\section*{Margin comments on Lorentz reciprocity, with an InSb magnetoplasma}

\paragraph{Beside the divergence identity.} Fields vary as $e^{-i\omega t}$, and $\epsilon,\mu$ are relative tensors. Let field 1 live in $(\epsilon,\mu)$ and field 2 in $(\epsilon^T,\mu^T)$:
\begin{equation}
\nabla\times\mathbf E=i\omega\mu_0\mu\mathbf H,\qquad
\nabla\times\mathbf H=\mathbf J-i\omega\epsilon_0\epsilon\mathbf E .
\end{equation}
The material terms cancel pairwise, since $\mathbf E_1\cdot\epsilon^T\mathbf E_2=\mathbf E_2\cdot\epsilon\mathbf E_1$ and likewise for $\mu$:
\begin{equation}
\nabla\cdot(\mathbf E_1\times\mathbf H_2-\mathbf E_2\times\mathbf H_1)=\mathbf J_1\cdot\mathbf E_2-\mathbf J_2\cdot\mathbf E_1 .
\end{equation}
No complex conjugate enters, so absorption is allowed.

\paragraph{Beside the Green tensor.} Assume that losses make the fields decay exponentially, so the surface integral vanishes at infinity. Point dipoles $\mathbf J_i=-i\omega\mathbf p_i\delta(\mathbf r-\mathbf r_i)$ then give $\mathbf p_1\cdot\mathbf E_2(\mathbf r_1)=\mathbf p_2\cdot\mathbf E_1(\mathbf r_2)$. For symmetric tensors both media coincide, and with $\mathbf E=i\omega\mu_0\int G\,\mathbf J\,d^3r'$ this means $G(\mathbf r,\mathbf r')=G^T(\mathbf r',\mathbf r)$. In a static field, with $\mu=1$, Onsager's $\epsilon_{ij}(\mathbf B)=\epsilon_{ji}(-\mathbf B)$ identifies the second medium as the field-reversed one:
\begin{equation}
G(\mathbf r,\mathbf r';\mathbf B)=G^T(\mathbf r',\mathbf r;-\mathbf B).
\end{equation}

\paragraph{Problem.} Uniform InSb fills space, with $B=1$ T along $z$ and wavenumber $\nu=\omega/2\pi c=100\ \mathrm{cm^{-1}}$. A uniform current sheet $\mathbf K$ at $z=0$ produces $\mathbf E(0)=i\omega\mu_0G\mathbf K$ there. Define $u=-2i(\omega/c)G$. Readings made for this exercise, rounded to four decimals, are
\begin{equation}
\begin{aligned}
u_{xx}(B)&=0.2815-0.0204\,i,\\
u_{yx}(-B)&=-0.0193-0.0332\,i .
\end{aligned}
\end{equation}
Each real and imaginary part has an independent zero-mean error of standard deviation $s=0.0001$. Find the mass $m$, density $n$ and scattering rate $\gamma$ of a one-component Drude electron gas. The lattice is modelled as undamped,
\begin{equation}
\epsilon_L=\epsilon_\infty\frac{\nu_{LO}^2-\nu^2}{\nu_{TO}^2-\nu^2},
\end{equation}
with compiled values $\epsilon_\infty=15.7$ (Rakita 2019), $\nu_{LO}=190$ and $\nu_{TO}=179.6\ \mathrm{cm^{-1}}$ (arXiv:1704.04770), held fixed.

\paragraph{Beside the inversion.} The drift equation $m(\gamma-i\omega)\mathbf v=-e(\mathbf E+\mathbf v\times\mathbf B)$ decouples in $E_\pm=E_x\pm iE_y$. With $\omega_c=eB/m$ and $\omega_p^2=ne^2/\epsilon_0m$,
\begin{equation}
\epsilon_\pm=\epsilon_L-\frac{\omega_p^2}{\omega(\omega\pm\omega_c+i\gamma)} .
\end{equation}
The sheet gives $G_\pm=i/2k_\pm$ with $k_\pm=\omega\sqrt{\epsilon_\pm}/c$, hence $u_\pm=\epsilon_\pm^{-1/2}$. Reciprocity supplies $u_{xy}(B)=u_{yx}(-B)$, so $u_\pm=u_{xx}\mp iu_{xy}$ at $+B$. Therefore
\begin{equation}
y_\pm\equiv\frac1{\epsilon_L-u_\pm^{-2}}=\frac{\omega(\omega\pm\omega_c+i\gamma)}{\omega_p^2}.
\end{equation}
With $a=\mathrm{Re}\,y_+$ and $b=\mathrm{Re}\,y_-$,
\begin{equation}
\begin{aligned}
m&=\frac{eB}{\omega}\,\frac{a+b}{a-b},\qquad
n=\frac{2\epsilon_0B\omega}{e(a-b)},\\
\gamma&=\omega\,\frac{\mathrm{Im}(y_++y_-)}{a+b}.
\end{aligned}
\end{equation}
Exchanging the indices without reversing $B$ would swap $a$ and $b$ and make $m$ and $n$ negative.

\paragraph{Beside the errors.} To first order $\delta y_\pm=-2\,\delta u_\pm/(u_\pm^3\chi_\pm^2)$, where $\chi_\pm=1/y_\pm$. The combinations $\delta u_\pm=\delta u_{xx}\mp i\,\delta u_{xy}$ have four uncorrelated components, each of deviation $\sqrt2\,s$. Every component of $\delta y_\pm$ thus has deviation $\sigma_\pm=2\sqrt2\,s/|u_\pm^3\chi_\pm^2|$, and
\begin{equation}
\begin{aligned}
\frac{\sigma_m}{m}&=\frac{2\sqrt{b^2\sigma_+^2+a^2\sigma_-^2}}{a^2-b^2},\qquad
\frac{\sigma_n}{n}=\frac{\sqrt{\sigma_+^2+\sigma_-^2}}{a-b},\\
\frac{\sigma_\gamma}{\omega}&=\frac{\sqrt{(1+\gamma^2/\omega^2)(\sigma_+^2+\sigma_-^2)}}{a+b}.
\end{aligned}
\end{equation}

\paragraph{Answer.} For these constructed data:
\begin{itemize}
\item $m=0.0150\,m_e$, relative deviation 0.42\%;
\item $n=5.97 \times 10^{15}\ \mathrm{cm^{-3}}$, relative deviation 1.1\%;
\item $\gamma=2.00 \times 10^{12}\ \mathrm{s^{-1}}$, relative deviation 6.5\%.
\end{itemize}
Put back into the model, the unrounded values reproduce both $u_+$ and $u_-$ within $\sqrt2\,s$.

The magnetic field $B$, signed along $z$, is varied in the plot of $\mathrm{Im}\,u_{xy}$ and $\mathrm{Im}\,u_{yx}$, with $\nu=100\ \mathrm{cm^{-1}}$, the lattice parameters and the fitted $m=0.0150\,m_e$, $n=5.97 \times 10^{15}\ \mathrm{cm^{-3}}$ and $\gamma=2.00 \times 10^{12}\ \mathrm{s^{-1}}$ held fixed. The two curves are mirror images about $B=0$, so the reading of $u_{yx}$ at $-1$ T reappears at the same height on the $u_{xy}$ curve at $+1$ T. Exchanging the indices at fixed nonzero $B$ instead reverses the sign.

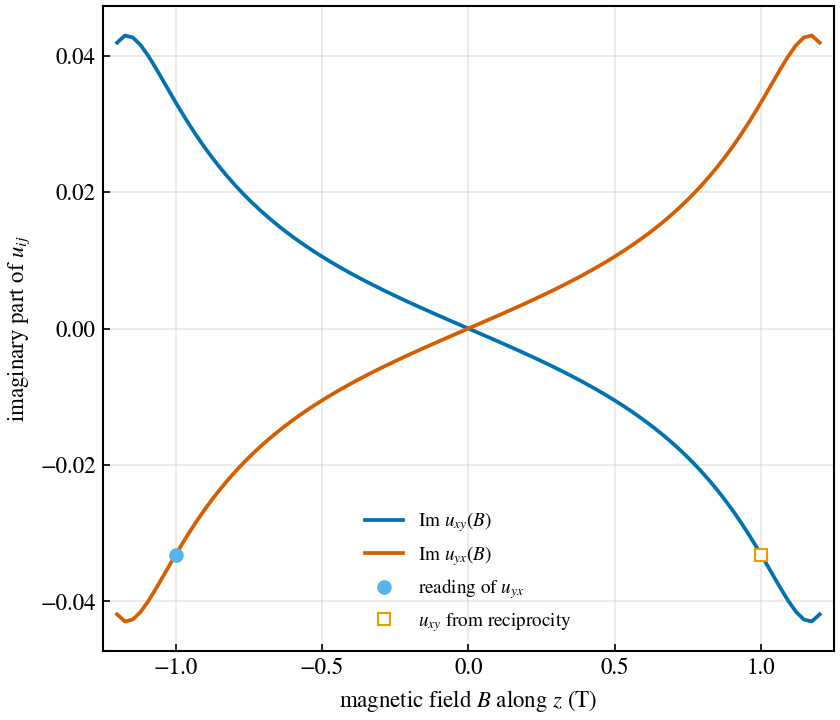

